Dear colleague,

You can reach the level of a Hamiltonian nearest to an energy $w$ of your choice, without first finding the levels below it, by minimising the mean value of $(H-w)^2$. The same mean value gives you an error bar. When $w$ lies on a level whose spacing is small against the width of the spectrum, the price is slower convergence of the iteration that finds the minimum than for a ground state with the same spacing and width.

**Premises**

I take $H$ to be a Hermitian matrix of finite dimension, as it is for a tight-binding model with orthonormal orbitals. By the spectral theorem it has real eigenvalues $E_n$ and a complete orthonormal set of eigenvectors $\psi_n$. The reference energy $w$ is real and held fixed. I number the levels by their distance from $w$,

$$d_n=|E_n-w|,\qquad d_1\le d_2\le\dots\le D,$$

where $D$ is the largest distance and a degenerate level is counted once for each eigenvector. A normalised trial vector has the expansion $\phi=\sum_n c_n\psi_n$, with weights $p_n=|c_n|^2$ that sum to one.

The folded operator $A=(H-w)^2$ satisfies $A\psi_n=d_n^2\psi_n$. It keeps the eigenvectors of $H$ and places the levels from both sides of $w$ on one non-negative axis. The folded-spectrum functional is its Rayleigh quotient,

$$F[\phi]=\frac{\langle\phi|A|\phi\rangle}{\langle\phi|\phi\rangle}.$$

For normalised $\phi$, Hermiticity gives $F=\|(H-w)\phi\|^2$, so you can evaluate it with one application of $H$.

**What the functional measures**

Define the mean energy $E=\langle\phi|H|\phi\rangle$ and the variance $\sigma^2=\|(H-E)\phi\|^2$. Writing $H-w=(H-E)+(E-w)$ and squaring gives

$$A=(H-E)^2+2(E-w)(H-E)+(E-w)^2.$$

The mean of the middle term vanishes by the definition of $E$, and therefore

$$F=(E-w)^2+\sigma^2. \tag{1}$$

The first term measures how far the mean energy is from your target. The second vanishes precisely when $H\phi=E\phi$, so it measures how far $\phi$ is from being an eigenvector.

**Where its minimum lies**

Inserting the expansion of $\phi$ and using orthonormality gives $F=\sum_n p_nd_n^2$. Since the weights sum to one,

$$F-d_1^2=\sum_n p_n\,(d_n^2-d_1^2)\ge 0. \tag{2}$$

Every term is non-negative, so equality holds precisely when all the weight sits on levels at the distance $d_1$. If a single eigenvalue is nearest to $w$, the minimisers are its eigenvectors and the minimum is $d_1^2$.

If $w$ lies midway between two adjacent eigenvalues, the folding makes them degenerate. A mixture with weight $p$ at $w+d_1$ and $1-p$ at $w-d_1$ has

$$E-w=(2p-1)\,d_1,\qquad \sigma^2=4p(1-p)\,d_1^2,$$

and (1) gives $F=d_1^2$ for every $p$. A minimiser then need not be an eigenvector of $H$, and a non-zero variance tells you when it is not. From here on I assume $d_1<d_2<D$, which excludes this tie and makes the target $\psi_1$ unique up to a phase.

Each term of (2) with $n\ge2$ is at least $p_n(d_2^2-d_1^2)$, and these weights sum to $1-p_1$. Hence

$$1-p_1\le\frac{F-d_1^2}{d_2^2-d_1^2}. \tag{3}$$

Driving $F$ to its minimum thus drives the weight of all other states to zero.

**The error bar**

Taking the square root in (2) gives $d_1\le\sqrt F$. For any trial vector, converged or not,

$$w-\sqrt F\le E_1\le w+\sqrt F. \tag{4}$$

The proof of (2) holds for every real reference energy, so you may apply it once more with $w$ replaced by $E$. By (1) the functional then equals $\sigma^2$, and some eigenvalue lies within $\sigma$ of $E$. Equation (1) also shows that this is the narrowest such interval for the given $\phi$.

To connect that interval with the target, start from $\sum_np_n(E_n-E)=0$, which reads

$$p_1(E_1-E)=-\sum_{n\ge2}p_n(E_n-E).$$

The Cauchy–Schwarz inequality applied to the sum gives

$$p_1^2(E_1-E)^2\le(1-p_1)\left[\sigma^2-p_1(E_1-E)^2\right].$$

Collecting the terms in $(E_1-E)^2$ on the left, we find for $p_1>0$

$$|E_1-E|\le\sigma\sqrt{\frac{1-p_1}{p_1}}. \tag{5}$$

Once $p_1\ge1/2$, the level $E_1$ itself lies within $\sigma$ of $E$.

**Linear variation**

For normalised $\phi$, any vector $\xi$ and real $t$, differentiation of the quotient gives

$$\frac{d}{dt}F[\phi+t\xi]\Big|_{t=0}=2\,\mathrm{Re}\,\langle\xi|(A-F)\phi\rangle. \tag{6}$$

Now restrict $\phi$ to the span of some orthonormal vectors, which I collect as the columns of a matrix $X$. Then $\phi=Xa$, with $X^\dagger X=1$ and $a^\dagger a=1$. Stationarity requires (6) to vanish for every $\xi$ in that span. This means $X^\dagger(A-F)Xa=0$, or

$$Ma=Fa,\qquad M=X^\dagger(H-w)^2X. \tag{7}$$

Since $F=a^\dagger Ma$, the argument of (2) applied to $M$ shows that its lowest eigenvalue is the minimum of $F$ in the span. That eigenvalue is at least $d_1^2$, and it cannot rise when you enlarge the basis, because the old trial vectors remain available.

To compare $M$ with the Rayleigh–Ritz matrix $H_X=X^\dagger HX$, let $Q=1-XX^\dagger$ project onto the omitted space. Inserting $XX^\dagger+Q=1$ between the two factors $H-w$ and using $QX=0$ gives

$$M=(H_X-w)^2+X^\dagger HQHX. \tag{8}$$

The last term contributes $\|QH\phi\|^2$ to $F$, the squared norm of the part of $H\phi$ that leaves the basis. For an eigenvector of $H_X$ the first term contributes $(E-w)^2$, so comparison with (1) gives $\sigma^2=\|QH\phi\|^2$. You must therefore square before you truncate: squaring $H_X$ discards this variance, and with it the guarantee (4).

**The rate of convergence**

By (6), the direction of steepest descent in the full space is $-(A-F)\phi$. A step of length $\tau>0$ along it produces

$$\phi-\tau(A-F)\phi=\tau(\mu-A)\phi,\qquad \mu=F+1/\tau.$$

I consider the iteration that holds $\mu>d_1^2$ fixed and renormalises after each step,

$$\phi_{k+1}\propto(\mu-A)\phi_k,$$

which is such a descent step whenever $F<\mu$. I assume that the starting vector has $c_1\ne0$. Each step multiplies $c_n$ by $\mu-d_n^2$, so it multiplies the ratio $c_n/c_1$ by

$$\frac{\mu-d_n^2}{\mu-d_1^2}=1-\frac{d_n^2-d_1^2}{s},\qquad s=\mu-d_1^2.$$

For $n\ge2$ the difference $d_n^2-d_1^2$ ranges from the folded gap $g=d_2^2-d_1^2$ to the folded width $W=D^2-d_1^2$. The largest modulus of the multiplier occurs at one of these two ends. For $s\le(g+W)/2$ it is $W/s-1$, which falls with $s$. For $s\ge(g+W)/2$ it is $1-g/s$, which rises with $s$. The best fixed choice is therefore $s=(g+W)/2$, where the largest modulus is

$$q=\frac{1-r}{1+r},\qquad r=\frac gW=\frac{d_2^2-d_1^2}{D^2-d_1^2}. \tag{9}$$

Measure the error by the angle $\theta$ between $\phi$ and $\psi_1$, for which $\tan^2\theta=\sum_{n\ge2}|c_n/c_1|^2$. After $k$ steps, $\tan\theta_k\le q^k\tan\theta_0$, with equality when the error lies in the states at the distances $d_2$ and $D$. Since $\ln(1/q)=2\,\mathrm{artanh}\,r$, a reduction of $\tan\theta$ by a factor $\eta<1$ is guaranteed once $k$ reaches

$$k_\eta=\frac{\ln(1/\eta)}{2\,\mathrm{artanh}\,r}=\frac{\ln(1/\eta)}{2r}\left[1+O(r^2)\right]. \tag{10}$$

**Why the ratio is squared**

Let $\delta$ be the distance from $E_1$ to its closest neighbouring level, and let $B$ be the full width of the spectrum of $H$. The derivation of (10) applies to any Hermitian matrix whose lowest eigenvalue is the non-degenerate target. A ground state with the same $\delta$ and $B$, found without folding, would thus have the ratio $r_0=\delta/B$.

Put $w$ on the target level, so that $d_1=0$ and $d_2=\delta$. The distance $D$ to the farther end of the spectrum lies between $B/2$ and $B$, and (9) becomes

$$r=\left(\frac{\delta}{D}\right)^2,\qquad r_0^2\le r\le4r_0^2. \tag{11}$$

Folding has squared the gap-to-width ratio, to within a factor of four. For small $r_0$ the step count grows as $(B/\delta)^2$ instead of $B/\delta$.

If you move $w$ off the target, away from the neighbour, and that neighbour remains the second nearest level to $w$, then $d_2=d_1+\delta$ and

$$r=\frac{\delta\,(\delta+2d_1)}{D^2-d_1^2}. \tag{12}$$

The displacement enlarges the folded gap from $\delta^2$ to $\delta^2+2d_1\delta$.

**A nitrogen level in a model of GaP**

I assume a ring of twelve cation–anion pairs, standing for Ga and P, with two orthonormal hybrid orbitals on each atom, one facing each neighbour. The orbital energies are $\varepsilon_0+V_3$ on cations and $\varepsilon_0-V_3$ on anions. The two orbitals of one atom are coupled by $-V_1$, and the two orbitals of one bond by $-V_2$. All other matrix elements are zero.

Without $V_1$ the ring separates into bonds with energies $\varepsilon_0\pm R$, where $R=\sqrt{V_2^2+V_3^2}$. The coupling within the atoms has eigenvalues $\pm V_1$, so by Weyl's inequality every level lies within $V_1$ of $\varepsilon_0\pm R$. Vectors that repeat from pair to pair and are even on each atom give the levels $\varepsilon_0-V_1\pm R$, and those odd on each atom give $\varepsilon_0+V_1\pm R$. The limits are thus attained, and for $0<V_1<R$ the host gap is $E_g=2(R-V_1)$.

For $E_g$ I use the fundamental gap of GaP, 2.27 eV at 300 K (compiled value, Wing 2021). With the assumed values $V_2=$ 3 eV and $V_3=$ 1.5 eV, this fixes $V_1=$ 2.22 eV. The choice $\varepsilon_0=E_g/2$ puts the top of the valence band at zero. I represent nitrogen by lowering both orbital energies of one anion by an assumed 3 eV, and all the results that follow belong to this model.

Direct diagonalisation gives one level in the host gap, at $E_1=$ 2.172 eV. Its closest neighbour is at 2.368 eV, so $\delta=$ 0.196 eV, while $B=$ 13.3 eV. I choose $w=$ 1.8 eV, which gives $d_1=$ 0.372 eV.

As a restricted basis, take the orbitals of the fifteen atoms centred on the nitrogen, a segment that ends on a cation at each side. Equation (7) and the Rayleigh–Ritz matrix give these two trial vectors:

| Trial vector | $E$ (eV) | $\sigma$ (eV) | $\sqrt F$ (eV) |
|---|---|---|---|
| Lowest eigenvector of $M$ | 2.204 | 0.152 | 0.432 |
| Eigenvector of $H_X$ nearest $w$ | 1.702 | 2.151 | 2.154 |

For the first vector, (4) places a level between 1.368 and 2.232 eV. This interval lies inside the host gap, so the restricted calculation proves that the impurity produces a gap level. The weight outside $\psi_1$ is 0.14, against the bound 0.26 from (3). The energy error is 32 meV, against the bound 62 meV from (5).

The second vector has a mean energy 0.098 eV from $w$, closer than any level of the ring, so squaring $H_X$ would report a level that does not exist. The segment couples to the rest of the ring through its two cut bonds. The variance in (8) is therefore $V_2^2$ times the weight on the two end orbitals, which is 0.51, and this variance raises $F$ above that of the first vector.

For the iteration on the whole ring, with $\eta=$ 0.001, equation (10) gives:

| Problem | Gap-to-width ratio | $k_\eta$ |
|---|---|---|
| Unfolded ground state with the same $\delta$ and $B$ | 0.0147 | 235 |
| Folded with $w=E_1$, from (11) | 4.95 × 10⁻⁴ | 6970 |
| Folded with $w=$ 1.8 eV, from (12) | 0.00259 | 1330 |

With $w$ on the nitrogen level the ratio is 2.29 times $r_0^2$, within the limits of (11), and the step count is 30 times that of the unfolded problem. By placing $w$ deeper in the gap, at 1.8 eV, you converge to the same state with a step count smaller by a factor of 5.2.

Moving $w$ away from the neighbour helps only while that neighbour remains the second nearest level, as you can see from the plot of $k_\eta$ against $w$ for the same ring and $\eta=$ 0.001. The count is smallest at $w=$ 1.16 eV, where the highest valence level takes over that role, and even there it exceeds the unfolded count. It rises towards both ends of the range, where $w$ approaches the midpoint between $E_1$ and an adjacent level and the folded gap closes.

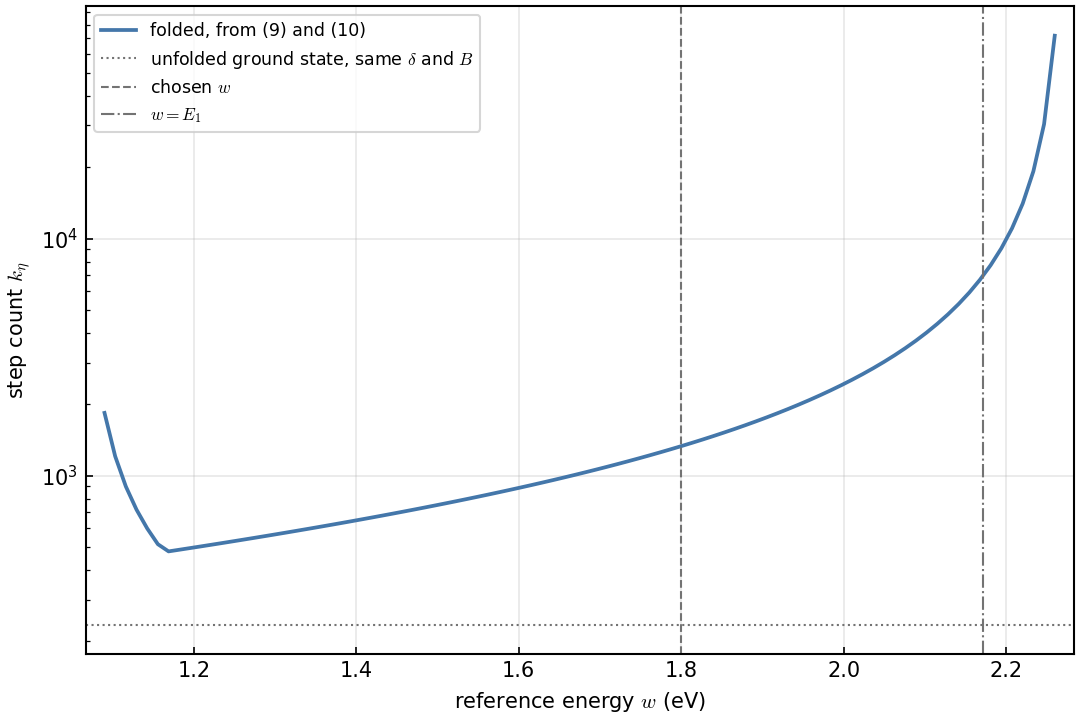

